\section*{Clark's moments of the maximum of two arrival times}

\subsection*{Premises and notation}

Two signals reach a merge point at times $X_1$ and $X_2$, measured from a common launch edge. The merge point is taken to switch when the later signal has arrived and to add no delay of its own, so its output time is
\begin{equation}
M=\max(X_1,X_2).
\end{equation}
Probabilities, expectations $\mathrm{E}$ and variances refer to the population of manufactured dies. We derive the first two moments of $M$ from two premises.

First, $X_1$ and $X_2$ are jointly Gaussian, which means that every linear combination of them is Gaussian. Their means are $m_1,m_2$, their standard deviations are $s_1,s_2>0$, and their correlation coefficient is $\rho$, so that $\mathrm{Cov}(X_1,X_2)=\rho s_1s_2$.

Second, the difference $X_1-X_2$ has a standard deviation $t>0$. We define $t$ and the normalised gap $a$ between the means by
\begin{equation}
t^2=s_1^2+s_2^2-2\rho s_1s_2,\qquad a=\frac{m_1-m_2}{t}.
\label{eq:ta}
\end{equation}
In the excluded case $t=0$ the difference is a constant, and $M$ is simply the arrival with the larger mean, or either arrival if the means are equal.

The standard normal density and distribution function are
\begin{equation}
\phi(z)=\frac{e^{-z^2/2}}{\sqrt{2\pi}},\qquad
\Phi(z)=\int_{-\infty}^{z}\phi(u)\,du .
\end{equation}
They satisfy $\phi(-z)=\phi(z)$, $\Phi(z)+\Phi(-z)=1$ and $\phi'(z)=-z\phi(z)$.

\subsection*{Step 1: separate the race from the common shift}

The sign of $X_1-X_2$ decides which signal is later. We standardise this difference:
\begin{equation}
Z=\frac{(X_1-m_1)-(X_2-m_2)}{t},\qquad X_1-X_2=t\,(Z+a).
\label{eq:Z}
\end{equation}
By the two premises $Z$ is a standard normal variable. Signal 1 is later when $Z>-a$, which has probability $\Phi(a)$; signal 2 is later with probability $\Phi(-a)$.

The covariances $b_i=\mathrm{Cov}(X_i,Z)$ follow from the linearity of the covariance:
\begin{equation}
b_1=\frac{s_1^2-\rho s_1s_2}{t},\qquad
b_2=\frac{\rho s_1s_2-s_2^2}{t},\qquad
b_1-b_2=t .
\label{eq:b}
\end{equation}
Now remove from each arrival its mean and the part proportional to $Z$, leaving the residuals $X_i-m_i-b_iZ$. By Eqs.~\eqref{eq:Z} and \eqref{eq:b}, the two residuals differ by $tZ-(b_1-b_2)Z=0$. They are therefore one and the same variable, which we call $W$:
\begin{equation}
X_1=m_1+b_1Z+W,\qquad X_2=m_2+b_2Z+W .
\label{eq:split}
\end{equation}
The variable $W$ has zero mean, and $\mathrm{Cov}(W,Z)=b_1-b_1=0$. Both $W$ and $Z$ are linear in the arrivals, up to constants, so they are jointly Gaussian. Uncorrelated jointly Gaussian variables are independent, hence $W$ is independent of $Z$. Taking variances in Eq.~\eqref{eq:split} and inserting Eq.~\eqref{eq:b} gives the variance $w^2$ of $W$:
\begin{equation}
w^2=s_1^2-b_1^2=s_2^2-b_2^2=\frac{s_1^2s_2^2(1-\rho^2)}{t^2}.
\label{eq:w}
\end{equation}

Since $W$ shifts both arrivals equally, it can be taken outside the maximum:
\begin{equation}
M=W+g(Z),\qquad
g(z)=\begin{cases}
m_1+b_1z, & z>-a,\\
m_2+b_2z, & z\le -a.
\end{cases}
\label{eq:g}
\end{equation}
The problem in two correlated variables has become a set of one-dimensional integrals of a piecewise linear function.

\subsection*{Step 2: evaluate the truncated Gaussian integrals}

The first two moments of $g(Z)$ require the integrals of $\phi$, $z\phi$ and $z^2\phi$ on each side of $z=-a$. From $\phi'=-z\phi$, an antiderivative of $z\phi$ is $-\phi$. Integration by parts then shows that an antiderivative of $z^2\phi$ is $\Phi-z\phi$. Both $\phi$ and $z\phi$ vanish at infinity, so
\begin{equation}
\begin{aligned}
\int_{-a}^{\infty}\phi\,dz&=\Phi(a), &
\int_{-\infty}^{-a}\phi\,dz&=\Phi(-a),\\
\int_{-a}^{\infty}z\phi\,dz&=\phi(a), &
\int_{-\infty}^{-a}z\phi\,dz&=-\phi(a),\\
\int_{-a}^{\infty}z^2\phi\,dz&=\Phi(a)-a\phi(a), &
\int_{-\infty}^{-a}z^2\phi\,dz&=\Phi(-a)+a\phi(a).
\end{aligned}
\label{eq:int}
\end{equation}

\subsection*{Step 3: the mean}

Because $\mathrm{E}[W]=0$, the mean $\mu_M=\mathrm{E}[M]$ equals $\mathrm{E}[g(Z)]$. The first two rows of Eq.~\eqref{eq:int} give
\begin{equation}
\mu_M=m_1\Phi(a)+b_1\phi(a)+m_2\Phi(-a)-b_2\phi(a).
\end{equation}
With $b_1-b_2=t$ we obtain Clark's formula for the mean:
\begin{equation}
\boxed{\mu_M=m_1\Phi(a)+m_2\Phi(-a)+t\,\phi(a).}
\label{eq:mean}
\end{equation}
The first two terms weight each mean by the probability that its signal is later. The third adds a positive amount proportional to the spread of the difference at fixed $a$.

To compare $\mu_M$ with the individual means, define
\begin{equation}
L(a)=\int_{-a}^{\infty}(z+a)\,\phi(z)\,dz=a\Phi(a)+\phi(a).
\label{eq:L}
\end{equation}
The integrand is positive, so $L(a)>0$ for every real $a$. The symmetries of $\phi$ and $\Phi$ give $L(a)-L(-a)=a$. Substituting $m_1-m_2=at$ in Eq.~\eqref{eq:mean} yields
\begin{equation}
\mu_M=m_2+tL(a)=m_1+tL(-a).
\label{eq:penalty}
\end{equation}
The mean output time thus exceeds both individual means.

The effect of correlation follows by differentiation. Since $L'(a)=\Phi(a)$, at fixed means we have $\partial\mu_M/\partial t=L(a)-a\Phi(a)=\phi(a)$. Equation~\eqref{eq:ta} gives $\partial t/\partial\rho=-s_1s_2/t$, and therefore
\begin{equation}
\frac{\partial\mu_M}{\partial\rho}=-\frac{s_1s_2}{t}\,\phi(a)<0 .
\label{eq:drho}
\end{equation}
Treating positively correlated arrivals as independent, with their means and standard deviations unchanged, overestimates the mean output time.

\subsection*{Step 4: the second moment}

Square Eq.~\eqref{eq:g} and take the expectation. The cross term vanishes because $W$ has zero mean and is independent of $Z$, leaving $\mathrm{E}[M^2]=w^2+\mathrm{E}[g(Z)^2]$. On each side of $-a$ we expand $(m_i+b_iz)^2$ and apply Eq.~\eqref{eq:int}:
\begin{equation}
\begin{aligned}
\mathrm{E}[M^2]={}&w^2+(m_1^2+b_1^2)\Phi(a)+(m_2^2+b_2^2)\Phi(-a)\\
&+\left[2(m_1b_1-m_2b_2)-a(b_1^2-b_2^2)\right]\phi(a).
\end{aligned}
\label{eq:raw}
\end{equation}
Write $w^2$ as $w^2\Phi(a)+w^2\Phi(-a)$ and merge it with the next two terms. By Eq.~\eqref{eq:w}, each sum $w^2+b_i^2$ becomes $s_i^2$.

In the square bracket, $a(b_1^2-b_2^2)=at\,(b_1+b_2)=(m_1-m_2)(b_1+b_2)$. The bracket is then
\begin{equation}
\begin{aligned}
2(m_1b_1-m_2b_2)-(m_1-m_2)(b_1+b_2)&=(m_1+m_2)(b_1-b_2)\\
&=(m_1+m_2)\,t .
\end{aligned}
\end{equation}
Equation~\eqref{eq:raw} reduces to Clark's formula for the second moment:
\begin{equation}
\boxed{\mathrm{E}[M^2]=(m_1^2+s_1^2)\Phi(a)+(m_2^2+s_2^2)\Phi(-a)+(m_1+m_2)\,t\,\phi(a).}
\label{eq:second}
\end{equation}
Equations~\eqref{eq:mean} and \eqref{eq:second} hold for any jointly Gaussian pair with $t>0$.

\subsection*{Step 5: the variance}

The variance is $\sigma_M^2=\mathrm{E}[M^2]-\mu_M^2$. Moving the time origin changes neither $\sigma_M$ nor $t$ nor $a$, so we may place the origin at $m_2$. The two means then become $at$ and $0$. Equation~\eqref{eq:mean} becomes $tL(a)$, and Eq.~\eqref{eq:second} becomes $s_1^2\Phi(a)+s_2^2\Phi(-a)+t^2aL(a)$. Subtracting the squared mean and using $a-L(a)=-L(-a)$ gives
\begin{equation}
\sigma_M^2=s_1^2\Phi(a)+s_2^2\Phi(-a)-t^2L(a)L(-a).
\label{eq:var}
\end{equation}
The subtracted term is positive. For equal standard deviations $s_1=s_2=s$, the first two terms sum to $s^2$, so $\sigma_M<s$: the output is later on average than either input, and it has a smaller spread.

\subsection*{Step 6: from moments to timing yield}

Let a die fail when $M$ exceeds a deadline $T$, so that the parametric yield of this merge point is $1-P_f$ with $P_f=\Pr(M>T)$. For $|\rho|<1$, Eq.~\eqref{eq:w} gives $w>0$. At a fixed value $Z=z$, failure means $W>T-g(z)$, and averaging over $z$ gives
\begin{equation}
P_f=\int_{-\infty}^{\infty}\phi(z)\,\Phi\!\left(\frac{g(z)-T}{w}\right)dz .
\label{eq:Pf}
\end{equation}
Failure is the union of the events $X_1>T$ and $X_2>T$. The probability of a union is at least that of either event and at most their sum:
\begin{equation}
\max(p_1,p_2)\le P_f\le p_1+p_2,\qquad
p_i=\Phi\!\left(\frac{m_i-T}{s_i}\right).
\label{eq:bounds}
\end{equation}

Replacing $M$ by a Gaussian variable with the same two moments is an additional approximation, which gives the estimate
\begin{equation}
P_G=\Phi\!\left(\frac{\mu_M-T}{\sigma_M}\right).
\label{eq:PG}
\end{equation}
For $s_1=s_2=s$ we can compare it with the lower bound in the far tail. By l'H\^opital's rule, the ratio of two vanishing tail probabilities has the limit of the ratio of their densities:
\begin{equation}
\lim_{T\to\infty}\frac{P_G}{p_1}
=\lim_{T\to\infty}\frac{s}{\sigma_M}
\exp\!\left[\frac{(T-m_1)^2}{2s^2}-\frac{(T-\mu_M)^2}{2\sigma_M^2}\right]=0 .
\end{equation}
The limit is zero because $\sigma_M<s$ makes the coefficient of $T^2$ in the exponent negative. Since $P_f\ge p_1$, the ratio $P_G/P_f$ also tends to zero. In this case $M$ is therefore not Gaussian, and Eq.~\eqref{eq:PG} underestimates the failure probability at sufficiently late deadlines.

\subsection*{Reconvergent paths sharing half their gates}

Consider a model circuit with two paths of $n$ gates each. They share a trunk of $k<n$ gates, fork into separate branches of $n-k$ gates, and reconverge at the merge point. Gate delays are assumed to add along a path and to be independent Gaussian variables with mean $\mu_g$ and standard deviation $\sigma_g$. Branch 1 also contains a fixed wire delay $d$.

With $S$ the trunk delay and $B_1,B_2$ the summed gate delays of the branches,
\begin{equation}
X_1=S+B_1+d,\qquad X_2=S+B_2 .
\end{equation}
These arrivals are linear in independent Gaussian variables, so they are jointly Gaussian. Their covariance is the variance of the trunk, $k\sigma_g^2$. Hence
\begin{equation}
\begin{gathered}
m_1=n\mu_g+d,\qquad m_2=n\mu_g,\qquad s_1=s_2=s=\sqrt{n}\,\sigma_g,\\
\rho=\frac{k}{n},\qquad t^2=2(n-k)\sigma_g^2>0 .
\end{gathered}
\end{equation}
Both premises are met. When half the gates are shared, $\rho=1/2$, $t=s$ and $a=d/s$. Equations~\eqref{eq:b} and \eqref{eq:w} give $b_1=-b_2=s/2$ and $w=\sqrt{3}\,s/2$, while Eqs.~\eqref{eq:penalty} and \eqref{eq:var} become
\begin{equation}
\mu_M=m_1+sL(-a),\qquad
\sigma_M^2=s^2\left[1-L(a)L(-a)\right].
\label{eq:half}
\end{equation}

\subsection*{Numerical illustration}

Take the assumed model parameters $n=20$, $\mu_g=20$~ps, $\sigma_g=2$~ps and $d=4$~ps, with $k=10$ shared gates. The path means are $m_1=404$~ps and $m_2=400$~ps, and $s=t=8.94$~ps. The normalised gap is $a=0.447$, for which
\begin{equation}
\begin{gathered}
\Phi(a)=0.6726,\qquad \Phi(-a)=0.3274,\qquad \phi(a)=0.3610,\\
L(a)=0.6618,\qquad L(-a)=0.2146.
\end{gathered}
\end{equation}
Path 2, although nominally faster, is the later one on 32.7\% of the dies. Equation~\eqref{eq:half} gives
\begin{equation}
\mu_M=405.92\ \mathrm{ps},\qquad
\sigma_M=8.28\ \mathrm{ps}.
\end{equation}
The mean output time lies 1.92~ps beyond the mean of the slower path. Setting $\rho=0$ with the same path means and standard deviations would give $\mu_M=407.30$~ps and $\sigma_M=7.48$~ps. Ignoring the shared trunk thus overstates the mean, as Eq.~\eqref{eq:drho} requires, and here it also understates the spread.

For a deadline $T=440$~ps, the individual paths fail with probabilities $p_1=28.5$ and $p_2=3.87$ parts per million (ppm). Numerical integration of Eq.~\eqref{eq:Pf} gives $P_f=32.3$~ppm, within the bounds of Eq.~\eqref{eq:bounds}, and the yield of the model merge point is 99.9968\%. The Gaussian with the same mean and variance as $M$ gives $P_G=19.5$~ppm, which is below the failure probability of path 1 alone. At this deadline the model's failure probability is 1.66 times the estimate formed from its two moments.

The failure probability in units of $p_1$ is plotted against the deadline $T$ for the same circuit, with $\rho=1/2$, $s=8.94$~ps and $d=4$~ps. The exact $P_f$ stays between the bounds of Eq.~\eqref{eq:bounds} and approaches the upper one at late deadlines. The Gaussian estimate $P_G$ follows it closely near the mean output time, but drops below the lower bound at $T=430$~ps, and the ratio $P_G/p_1$ then falls towards zero.

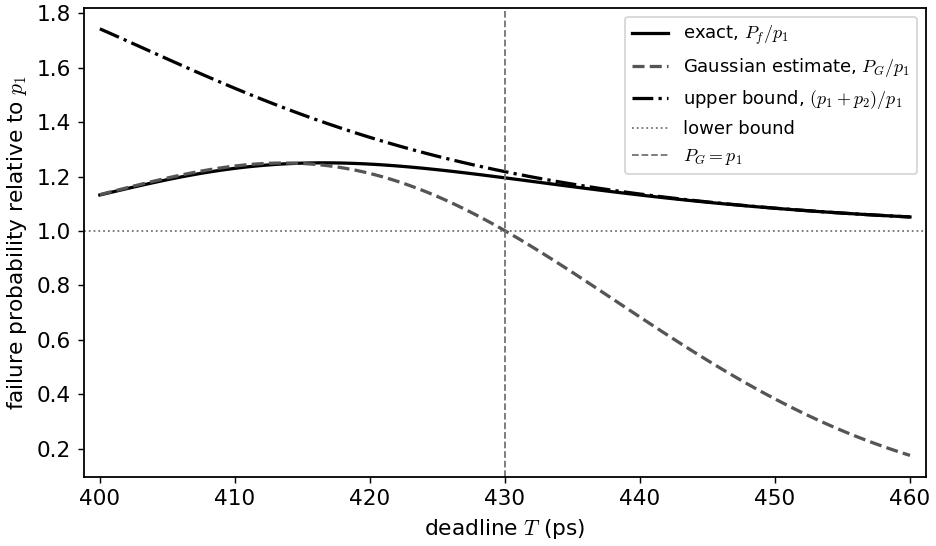

